Breakdown loss of a tapered trench-filled superjunction

Statement

A superjunction drift layer of thickness L and permittivity ε consists of n-type material with donor density N_D, cut by parallel trenches that repeat with pitch P and are filled with p-type material of acceptor density N_A. Each sidewall is inclined by an angle θ from the vertical, so that the trenches narrow with depth. The donor and acceptor charges balance at mid-depth. Let q be the elementary charge and write N = N_A + N_D.

When the layer is fully depleted, the vertical field averaged over one pitch is a parabola in the depth x, with its peak F_m at mid-depth:

F(x) = F_m − κ (x − L/2)²,  κ = q N tan θ/(ε P).  (1)

If breakdown sets in when this peak reaches a critical value E_c, the breakdown voltage is

V_B = E_c L − q (N_A + N_D) L³ tan θ/(12 ε P).  (2)

The first term is the breakdown voltage V_0 = E_c L of the balanced layer with vertical walls, and the second is the loss caused by the taper. At breakdown the averaged field at both ends of the layer is E_c − Δ, where

Δ = κ L²/4 = q N L² tan θ/(4 ε P).  (3)

Full depletion at breakdown requires that these end fields are not negative, that is, Δ ≤ E_c. A sufficient condition for it is

E_c − Δ > E_r,  E_r = q N P/(6 ε).  (4)

Premises and conventions

(a) Geometry. The depth x runs from 0 at the top of the layer to L at the bottom, and the trenches extend through the whole layer. The lateral coordinate y is measured from the centre of a trench. The structure is periodic in y and uniform along the trenches. One pitch P contains one trench and one n-type pillar, and therefore two sidewalls. The walls are plane, θ ≥ 0, and the trench width w(x) satisfies 0 < w < P at every depth.

(b) Doping. N_A and N_D are uniform within their regions. At x = L/2 the acceptor charge and the donor charge in one pitch are equal in magnitude.

(c) Dielectric. The permittivity ε = ε_r ε_0 is a scalar with the same value in both regions, and the sidewalls carry no sheet charge. The potential φ and its gradient are then continuous across the walls. SI units are used.

(d) End planes. A p⁺ region above the layer and an n⁺ region below it are treated as equipotential planes, with φ = 0 at x = 0 and φ = V at x = L. Thus V is the applied reverse voltage plus the built-in voltage. The latter is taken as a constant, and it cancels from the loss V_0 − V_B.

(e) Depletion. All dopants in the layer are ionised and mobile charge is absent, so the charge density is −qN_A in the trenches and +qN_D between them. A solution with this charge density counts as consistent when it offers no place for carriers to collect. This means that φ stays within the interval from 0 to V set by the end regions, and that inside the layer it has neither a local minimum, which would hold holes, nor a local maximum, which would hold electrons.

(f) Breakdown. The lateral average of a quantity f is

⟨f⟩ = (1/P) ∫ f dy, taken from y = −P/2 to P/2.

The averaged field is defined as F(x) = ⟨∂φ/∂x⟩ = −⟨E_x⟩, so it is positive when the field points from the n⁺ side to the p⁺ side. The breakdown criterion of the model is that the largest value of F(x) equals E_c. The threshold E_c is a constant that refers to this averaged field and is the same for tapered and vertical walls.

Proof

Step 1. The averaged charge density

Each of the two walls moves inward by tan θ per unit depth. With w_m the width at mid-depth,

w(x) = w_m − 2 (x − L/2) tan θ.  (5)

The trench is therefore w_m + L tan θ wide at the top and w_m − L tan θ wide at the bottom. Premise (a) amounts to L tan θ being smaller than both w_m and P − w_m.

At depth x a width w of each pitch holds acceptors and a width P − w holds donors. By premise (e),

⟨ρ⟩ = q [N_D (P − w) − N_A w]/P = q (N_D − N w/P).  (6)

The sum N appears because a displaced wall removes charge of one sign and puts charge of the other sign in its place. Premise (b) sets (6) to zero at w = w_m, which gives

w_m = P N_D/N.  (7)

When (5) and (7) are inserted in (6), the constant terms cancel and there remains

⟨ρ⟩ = (2 q N tan θ/P)(x − L/2) = 2 ε κ (x − L/2),  (8)

with κ as defined in (1). For θ > 0 the upper half of the layer has a net negative charge and the lower half an equal net positive charge.

Step 2. The averaged Poisson equation

By premise (c) the potential obeys

∂²φ/∂x² + ∂²φ/∂y² = −ρ/ε.  (9)

Average this equation over one pitch. The limits of the average do not depend on x and the gradient of φ is continuous, so the first term becomes dF/dx. The second term integrates to the difference between the values of ∂φ/∂y at y = P/2 and y = −P/2, divided by P. This difference vanishes by periodicity. Hence

dF/dx = −⟨ρ⟩/ε = −2 κ (x − L/2).  (10)

The lateral field has dropped out through periodicity, so (10) holds for every ratio P/L and every angle allowed by premise (a).

Step 3. The field profile

Integrate (10) from L/2 to x and write F_m for F(L/2):

F(x) = F_m − κ (x − L/2)².

This is (1). Since κ ≥ 0, the largest value of F is F_m. The smallest lies at x = 0 and x = L, where (x − L/2)² = L²/4, and equals F_m − Δ with Δ given by (3).

Step 4. The voltage

By premise (d) the integral of ∂φ/∂x from top to bottom equals V along every vertical line. Its lateral average, which is the integral of F, therefore equals V too. With s = x − L/2, the integral of s² from −L/2 to L/2 is L³/12, so

V = ∫₀ᴸ F dx = F_m L − κ L³/12 = L (F_m − Δ/3).  (11)

The peak field F_m = V/L + Δ/3 thus rises linearly with the voltage and exceeds the mean field V/L by Δ/3. Premise (f) sets F_m = E_c at breakdown, and (11) becomes

V_B = E_c L − κ L³/12.

Inserting κ gives (2). For θ = 0 the averaged field is uniform and V_B = V_0 = E_c L.

Step 5. The necessary condition for full depletion

By premise (e), φ cannot fall below its value on the top plane or rise above its value on the bottom plane. Hence ∂φ/∂x ≥ 0 at every point of both planes. Averaging gives F(0) ≥ 0 and F(L) ≥ 0. At breakdown both end fields equal E_c − Δ, so Δ ≤ E_c is necessary.

Step 6. The sufficient condition for full depletion

Premise (e) concerns the local potential, so a sufficient condition needs a bound on the difference between the local vertical field and its average. The structure is even and periodic in y. Expand the charge density and the potential in cosine series, with k_n = 2πn/P and n = 1, 2, 3, …:

ρ = ⟨ρ⟩ + Σ ρ_n(x) cos(k_n y),  φ = ⟨φ⟩ + Σ ψ_n(x) cos(k_n y).

The charge density is the constant qN_D with −qN added over the interval |y| < w/2. Its coefficients are therefore

ρ_n = −(2qN/P) ∫ cos(k_n y) dy = −(2qN/(πn)) sin(πn w/P),

where the integral runs from −w/2 to w/2. At every depth it follows that

|ρ_n| ≤ 2qN/(πn).  (12)

By (9) and premise (d), each coefficient of the potential obeys ψ_n″ − k_n² ψ_n = −ρ_n/ε and vanishes at both ends. Writing k for k_n, the solution is

ψ_n(x) = (1/ε) ∫₀ᴸ G(x, x′) ρ_n(x′) dx′,

G(x, x′) = sinh(k x₁) sinh(k (L − x₂))/(k sinh kL),

where x₁ is the smaller and x₂ the larger of x and x′. This Green function vanishes at both ends and solves the homogeneous equation for x ≠ x′, and its slope in x jumps by −1 at x = x′, as the equation requires.

The derivative ∂G/∂x is negative for x′ < x and positive for x′ > x. Integrating its magnitude over these two parts, with a = kx and b = k(L − x), gives

∫₀ᴸ |∂G/∂x| dx′ = (2 cosh a cosh b − cosh a − cosh b)/(k sinh(a + b)).  (13)

The expression is symmetric in a and b, so take a ≥ b ≥ 0. Since 2 cosh a cosh b = cosh(a + b) + cosh(a − b), the numerator minus sinh(a + b) equals

[exp(−a − b) − cosh b] + [cosh(a − b) − cosh a].

Neither bracket is positive, so the integral (13) is at most 1/k. Together with (12) this gives

|ψ_n′| ≤ 2qN/(πn ε k_n) = q N P/(π² n² ε).

The series of derivatives therefore converges uniformly. With Σ 1/n² = π²/6,

|∂φ/∂x − F(x)| ≤ q N P/(6ε) = E_r.  (14)

At breakdown F(x) ≥ E_c − Δ. If (4) holds, (14) makes ∂φ/∂x positive throughout the layer. The potential then rises strictly from 0 to V_B along every vertical line, so it stays within that interval and has no interior extremum. Premise (e) is met, which completes the proof.

The bound (14) does not depend on the form of w(x). For any wall profile with 0 < w < P, the fully depleted solution is consistent if the smallest value of F exceeds E_r.

Consequences

Fractional loss. From (11),

(V_0 − V_B)/V_0 = Δ/(3E_c) = q N L² tan θ/(12 ε P E_c).  (15)

Because Δ ≤ E_c, a fully depleted layer loses at most one third of V_0. The fractional loss stays within a chosen limit η when

tan θ ≤ 12 η ε P E_c/(q N L²).  (16)

The loss is proportional to N/P = NP/P². If the pitch is halved and both dopant densities are doubled, which keeps the charge per pillar unchanged, the loss at the same angle and depth is multiplied by four, provided the finer layer still meets premise (a) and is still fully depleted at breakdown.

Dependence on depth. Hold κ > 0 and E_c fixed, and keep the balance at the mid-depth of each layer. Then

dV_B/dL = E_c − κL²/4 = E_c − Δ.

The voltage gained per unit of added depth equals the end field. It falls to zero at L* = 2√(E_c/κ), where Δ = E_c. By Step 5 a layer that is fully depleted at breakdown has L ≤ L*, and so

V_B ≤ V* = (2/3) E_c L*.  (17)

Displaced balance. Replace premise (b) by trenches that are wider by δw at every depth. By (5) the width w_m, at which the charges balance, now lies at x = L/2 + d, with d = δw/(2 tan θ) for θ > 0. For |d| ≤ L/2 the peak remains in the layer, and Steps 2 and 3 give F = E_c − κ(s − d)² at breakdown. The term linear in s integrates to zero, leaving

V_B = E_c L − κL³/12 − κ L d².  (18)

Among these positions of the balance point, mid-depth gives the highest breakdown voltage. The smaller end field, which must be used in the depletion conditions, is E_c − κ(L/2 + |d|)².

Numerical illustration

Take silicon trenches of depth L = 40 μm with a taper θ = 0.1°. The static relative permittivity is ε_r = 11.7 (compiled value at 300 K, Ioffe Institute). The other parameters are assumed: a pitch P = 2 μm, an acceptor density N_A = 1.0 × 10¹⁶ cm⁻³, a donor density N_D = 1.0 × 10¹⁶ cm⁻³, and a threshold E_c = 2.5 × 10⁵ V/cm. The results are those of this model device.

By (7) the trench is 1 μm wide at mid-depth. By (5) it is 1.07 μm wide at the top and 0.93 μm wide at the bottom, so premise (a) is met. Equations (1) and (3) give

κ = 2.70 × 10¹⁰ V/cm³,  Δ = 1.08 × 10⁵ V/cm.

At breakdown the averaged field falls from E_c at mid-depth to 1.42 × 10⁵ V/cm at both ends. This exceeds E_r = 1.03 × 10⁵ V/cm, so (4) holds and full depletion is consistent.

Vertical walls would give V_0 = 1000 V. The taper removes 144 V, or 14.4 % of it, and (2) gives

V_B = 856 V.

By (16), holding the loss to 5 % requires θ ≤ 0.0347°. At the original angle, L* = 60.9 μm, and by (17) no fully depleted layer with this pitch, doping and threshold exceeds 1014 V.

The depth L is varied in the figure, which compares V_B from (2) at θ = 0.1° with V_0 for vertical walls, keeping the pitch, doping and threshold fixed and the balance at mid-depth. The gap between the curves grows as L³, so V_B levels off at V* as L approaches L*, beyond which the layer cannot be fully depleted at breakdown. The sufficient condition (4) holds up to L = 46.7 μm; between that depth and L* the necessary condition is met, but (4) no longer guarantees full depletion.

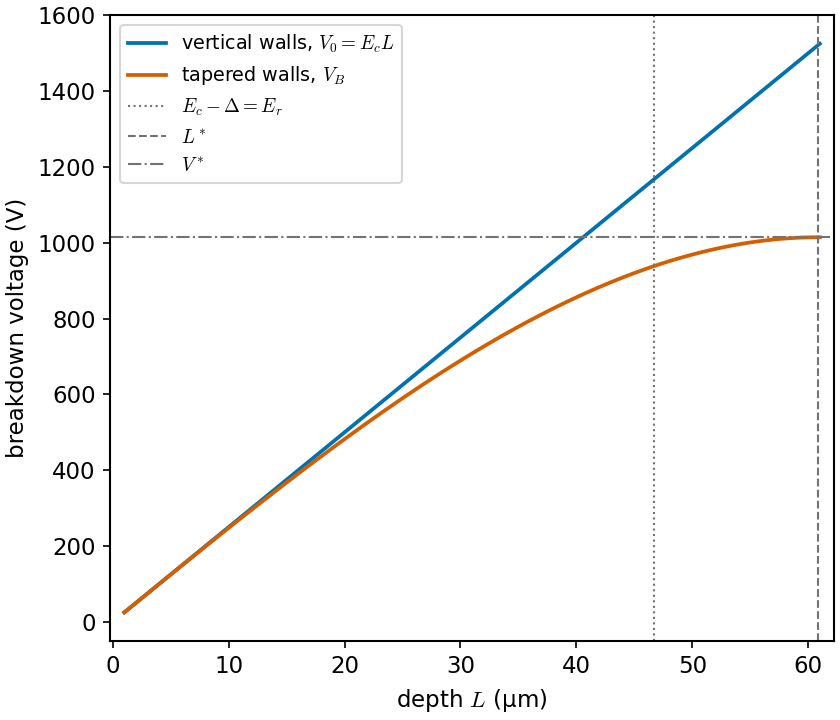

If the trenches of depth 40 μm are too wide by δw = 10 nm, the balance point moves down by d = 2.86 μm. The smaller end field becomes 1.09 × 10⁵ V/cm, which still exceeds E_r. By (18) the layer loses a further 9 V, and its breakdown voltage is 847 V.